# Moiré overlay target: response to single changes

## Question

A grating is cut into the surface of a thick copper plate. A thin low-k dielectric covers it, and a resist grating lies on the dielectric. Two targets, A and B, sit side by side along the grating lines and share the same origin $x=0$ across the lines.

| Target | Resist pitch (top) | Copper pitch (bottom) |
|---|---|---|
| A | $P_1$ | $P_2$ |
| B | $P_2$ | $P_1$ |

In the base state $P_1=$ 2000 nm and $P_2=$ 2100 nm. The resist gratings are displaced by $d=$ 10 nm and the copper gratings by $b=0$. Displacements and fringe positions are positive towards $+x$. The overlay is $O=d-b$, and the fringe separation is $S=x_A-x_B$.

(a) Derive $S$ and evaluate it in the base state.

(b) Starting from the base state each time, make one change. Predict the sign and size of the response of $S$ by reasoning, then calculate it.

1. The copper gratings are also displaced, by $b=$ 4 nm.
2. $P_2$ is lowered to 2050 nm.
3. $P_2$ is lowered to 1900 nm, below $P_1$.
4. The plate is 10 K warmer during resist exposure than during reading.
5. The finished stack is read 10 K warmer, with the same $O$ at reading.
6. The dielectric thickness is raised from 100 nm to 300 nm.

## Solution to (a): the differential gain

**Premises.** Both gratings fill the reading window, and illumination and imaging treat all places in the window alike. The stack, the illumination and the imaging are mirror symmetric about $x=0$ when $d=b=0$. The reading evaluates the difference-frequency term of the image.

**Form of the signal.** Shifting both gratings together shifts the image with them. Shifting one grating by its own pitch restores the image. For target A the intensity is therefore a function of $x-d$ and $x-b$, periodic in each:

$$I(x)=\sum_{m,n}C_{mn}\exp\left\{2\pi i\left[\frac{m(x-d)}{P_1}+\frac{n(x-b)}{P_2}\right]\right\}.$$

The terms $(m,n)=(1,-1)$ and $(-1,1)$ form the difference-frequency pair. Because $I$ is real, their coefficients are complex conjugates. Mirror symmetry makes them equal, so both are one real number $C$, taken as nonzero. The pair adds up to

$$I_\Delta(x)=2C\cos\left\{2\pi\left[\frac{x-d}{P_1}-\frac{x-b}{P_2}\right]\right\}.$$

Its period is $\Lambda=P_1P_2/|P_2-P_1|$, which is 42 µm in the base state.

**Fringe position.** Follow the extremum that lies at $x=0$ for $d=b=0$. Its phase stays zero:

$$\frac{x_A-d}{P_1}=\frac{x_A-b}{P_2}\quad\Rightarrow\quad x_A=\frac{dP_2-bP_1}{P_2-P_1}.$$

Exchanging the pitches gives target B:

$$x_B=\frac{dP_1-bP_2}{P_1-P_2}=\frac{bP_2-dP_1}{P_2-P_1}.$$

Subtraction leaves

$$\boxed{S=G\,O,\qquad G=\frac{P_1+P_2}{P_2-P_1},\qquad O=d-b.}$$

With $b=0$, the fringe of A moves by $dP_2/(P_2-P_1)$ and that of B by $-dP_1/(P_2-P_1)$. The motions are opposite, and their sizes differ by $|d|$.

**Base values.** The fringe positions are $x_A=$ 210 nm and $x_B=$ −200 nm. The gain is $G=$ 41, so $S=$ 410 nm.

**Ambiguity.** Fringes repeat after $\Lambda$, so $S$ is known modulo $\Lambda$. The corresponding overlay interval is

$$O_\Lambda=\frac{\Lambda}{|G|}=\frac{P_1P_2}{P_1+P_2}.$$

The pitch difference has cancelled. In the base state $O_\Lambda=$ 1024 nm.

## Solution to (b)

### Change 1: the copper gratings move too

**Reasoning.** A copper displacement in the same direction as the resist displacement reduces the overlay. With $G>0$, the separation must fall. Each nanometre of copper motion removes $G$ nanometres of separation, so the response is $-Gb$.

**Calculation.** The positions become $x_A=$ 130 nm and $x_B=$ −116 nm. Their difference is $S=$ 246 nm, a change of −164 nm.

If $b$ were raised further until $b=d$, both fringes would stand at $x=d$ and $S$ would vanish. A common displacement of both layers moves both fringes by that same displacement, without amplification.

### Change 2: the pitches are brought closer

**Reasoning.** The denominator $P_2-P_1$ is halved, which by itself would double $S$. The numerator $P_1+P_2$ falls at the same time. The separation therefore keeps its sign and grows by a factor below two.

**Calculation.** The new gain is $G'=$ 81, and $S'=$ 810 nm. The factor is

$$\frac{S'}{S}=\frac{P_1+P_2'}{P_1+P_2}\,\frac{P_2-P_1}{P_2'-P_1},$$

which equals 1.976. The fringe period grows to 82 µm.

**Effect on the overlay error.** The answer depends on what stays fixed in the reading of $S$. Consider two error models.

- The error of $S$ is a fixed length $\varepsilon$, assumed to be 20 nm. The overlay error is $\varepsilon/|G|$. It falls from 0.488 nm to 0.247 nm.
- The error of $S$ is a fixed fraction $f$ of the fringe period, assumed to be 0.001. The overlay error is $f\Lambda/|G|=fP_1P_2/(P_1+P_2)$. It goes from 1.024 nm to 1.012 nm.

In the second model the larger gain is offset by the longer period. The remaining change follows from $P_1P_2/(P_1+P_2)=1/(1/P_1+1/P_2)$, which decreases when $P_2$ decreases.

### Change 3: the order of the pitches is reversed

**Reasoning.** $P_2-P_1$ changes sign but keeps its base magnitude. The fringe of A now moves against the resist, and the fringe of B moves with it. Thus $S$ becomes negative. Its magnitude is below the base value because $P_1+P_2$ is smaller.

**Calculation.** The gain is −39, so $S=$ −390 nm. The change from the base state is −800 nm. An evaluation that kept the old sign of $G$ would report an overlay of the wrong sign.

How does the separation depend on the size and the sign of the pitch difference? The plot shows $S$ against $|P_2-P_1|$ for both orders of the pitches, with $P_1=$ 2000 nm, $d=$ 10 nm and $b=0$ held fixed. Bringing the pitches closer increases the magnitude of $S$ on both branches, while reversing their order changes its sign.

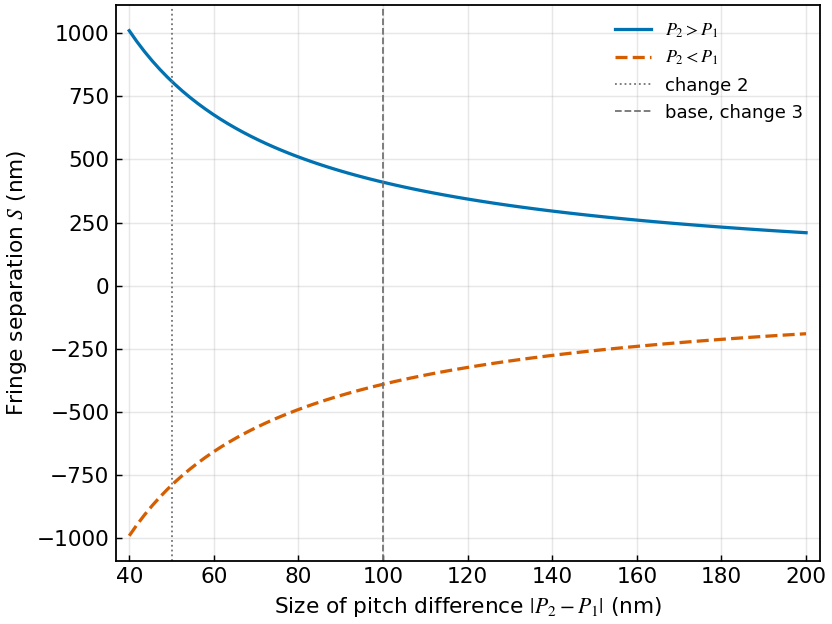

### Change 4: the plate is warmer during exposure

**Additional premises.** The reading temperature is 293 K. The copper gratings have their nominal pitches there. The exposure tool prints the nominal resist pitches on the warm plate, and the thin layers then follow the plate's in-plane contraction. The origins of the copper and resist patterns are related by the stated $d$ and $b$ at reading. The expansion coefficient of copper, $\alpha=$ 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online), is taken as constant over the interval.

**Reasoning.** Cooling shortens both resist pitches by the common factor

$$1+s=\frac{1}{1+\alpha\,\Delta T},\qquad s<0.$$

In target A the resist has the smaller pitch. Shrinking it widens the pitch difference, so $x_A$ falls. In target B the resist has the larger pitch. Shrinking it narrows the difference, so $-x_B$ rises. With $D=P_2-P_1$ and $b=0$,

$$x_A=\frac{dP_2}{D-sP_1},\qquad -x_B=\frac{dP_1}{D+sP_2}.$$

Expansion to first order in $s$ gives

$$\delta x_A=\frac{dP_1P_2}{D^2}\,s,\qquad \delta(-x_B)=-\frac{dP_1P_2}{D^2}\,s.$$

The two contributions cancel in $S$. The response of the separation is therefore of second order in $s$, while each single target responds in first order.

**Sign of the remainder.** Put the two fractions over a common denominator. The numerator and denominator are

$$P_2(D+sP_2)+P_1(D-sP_1)=D(P_1+P_2)(1+s),$$

$$(D-sP_1)(D+sP_2)=D^2(1+s)-s^2P_1P_2.$$

Hence

$$S=\frac{G\,d}{1-\dfrac{s^2P_1P_2}{D^2(1+s)}}.$$

The subtracted term is positive and, for the present values, below one. The separation rises.

**Calculation.** The relative pitch change is $s=$ −1.65 × 10⁻⁴.

| Quantity | Base (nm) | After change 4 (nm) |
|---|---|---|
| $x_A$ | 210.0000 | 209.3094 |
| $x_B$ | -200.0000 | -200.6953 |
| $S$ | 410.0000 | 410.0047 |

The first-order estimate for $\delta x_A$ is −0.693 nm. The separation changes by 0.00469 nm. Dividing $S$ by the nominal $G$ thus gives an overlay error of 1.14 × 10⁻⁴ nm. Dividing $x_A$ by its nominal gain $P_2/D$ gives an error of −0.0329 nm.

### Change 5: the finished stack is read warmer

**Additional premises.** The copper and resist gratings have their nominal pitches at 293 K. All thin layers follow the plate. The expansion coefficient is the one used in change 4.

**Reasoning.** All pitches are multiplied by the same factor $h=1+\alpha\,\Delta T$. It cancels in

$$G=\frac{hP_1+hP_2}{hP_2-hP_1}=\frac{P_1+P_2}{P_2-P_1}.$$

At the same overlay the separation does not respond. The fringe period does, because it is a length built from the pitches: $\Lambda\to h\Lambda$.

**Calculation.** $S$ remains 410 nm. The fringe period grows by $\Lambda\alpha\,\Delta T=$ 6.93 nm.

The comparison with change 4 separates two effects of one temperature step. A change of scale between the layers alters the gain in second order. A change of scale common to the layers leaves it unaltered.

### Change 6: the dielectric is thicker

**Reasoning.** The thickness $t$ enters the signal through $C$. The equation for the fringe position contains no $C$. As long as $C$ stays nonzero and keeps its sign, the same extremum remains at the same place. The response of $S$ is zero, while the fringe contrast may change.

**Model for the contrast.** A scalar plane wave of vacuum wavelength $\lambda=$ 633 nm falls vertically on target A. The dielectric has an assumed refractive index $n_d=$ 1.4, and reflections at its boundaries are left out. The resist multiplies the field by $1+a\cos k_1(x-d)$ on each pass. The copper multiplies it by a constant times $1+m\cos k_2(x-b)$. Here $a$ and $m$ are small and real, and $k_j=2\pi/P_j$. The camera is focused on the resist plane. Its numerical aperture lies between $\lambda/\Lambda=$ 0.0151 and $\lambda/P_2=$ 0.301. It passes the orders $0$ and $\pm K$, with $K=k_1-k_2$, and blocks $\pm k_1$ and $\pm k_2$.

Let $k=2\pi n_d/\lambda$ and $q(\kappa)=\sqrt{k^2-\kappa^2}$. Two paths lead to order $K$ in leading order $am$:

- The resist diffracts on the way down and the copper diffracts next. Relative to the zero order, the phase lag is $\theta_1=[2k-q(k_1)-q(K)]\,t$.
- The copper diffracts first and the resist diffracts on the way up. The phase lag is $\theta_2=[k-q(k_2)]\,t$.

Each path has amplitude $am/4$ relative to the zero order. The order $-K$ has the same two path amplitudes. With $\psi=k_1d-k_2b$, the normalised field is

$$E=1+\frac{am}{2}\left(e^{-i\theta_1}+e^{-i\theta_2}\right)\cos(Kx-\psi).$$

To leading order in $am$ its intensity is

$$|E|^2=1+am\,(\cos\theta_1+\cos\theta_2)\cos(Kx-\psi).$$

The thickness appears in the amplitude and not in $\psi$. Relative to $t=0$, the contrast is $V=(\cos\theta_1+\cos\theta_2)/2$. Both phase lags are proportional to $t$. Between $0$ and $\pi/2$ the cosine is positive and decreases, so a thicker dielectric lowers the contrast while both lags stay in that interval.

**Calculation.** At 300 nm the lags are $\theta_1=$ 0.108 and $\theta_2=$ 0.0978, both below $\pi/2$. Hence $C$ keeps its sign. The contrast factor goes from 0.99941 to 0.99469, a relative fall of 0.472 percent in this model. For target B, $k_1$ and $k_2$ exchange roles in the lags, and its contrast factor goes from 0.99941 to 0.99469. The separation remains 410 nm.

## Summary of responses

| Change | Response of $S$ (nm) | Reason |
|---|---|---|
| 1. Copper displaced along with the resist | −164 | overlay reduced |
| 2. Pitches closer | 400 | pitch difference halved |
| 3. Pitch order reversed | −800 | gain changes sign |
| 4. Warmer exposure | 0.00469 | first-order terms cancel |
| 5. Warmer reading | 0 | common scale cancels |
| 6. Thicker dielectric | 0 | amplitude changes, phase does not |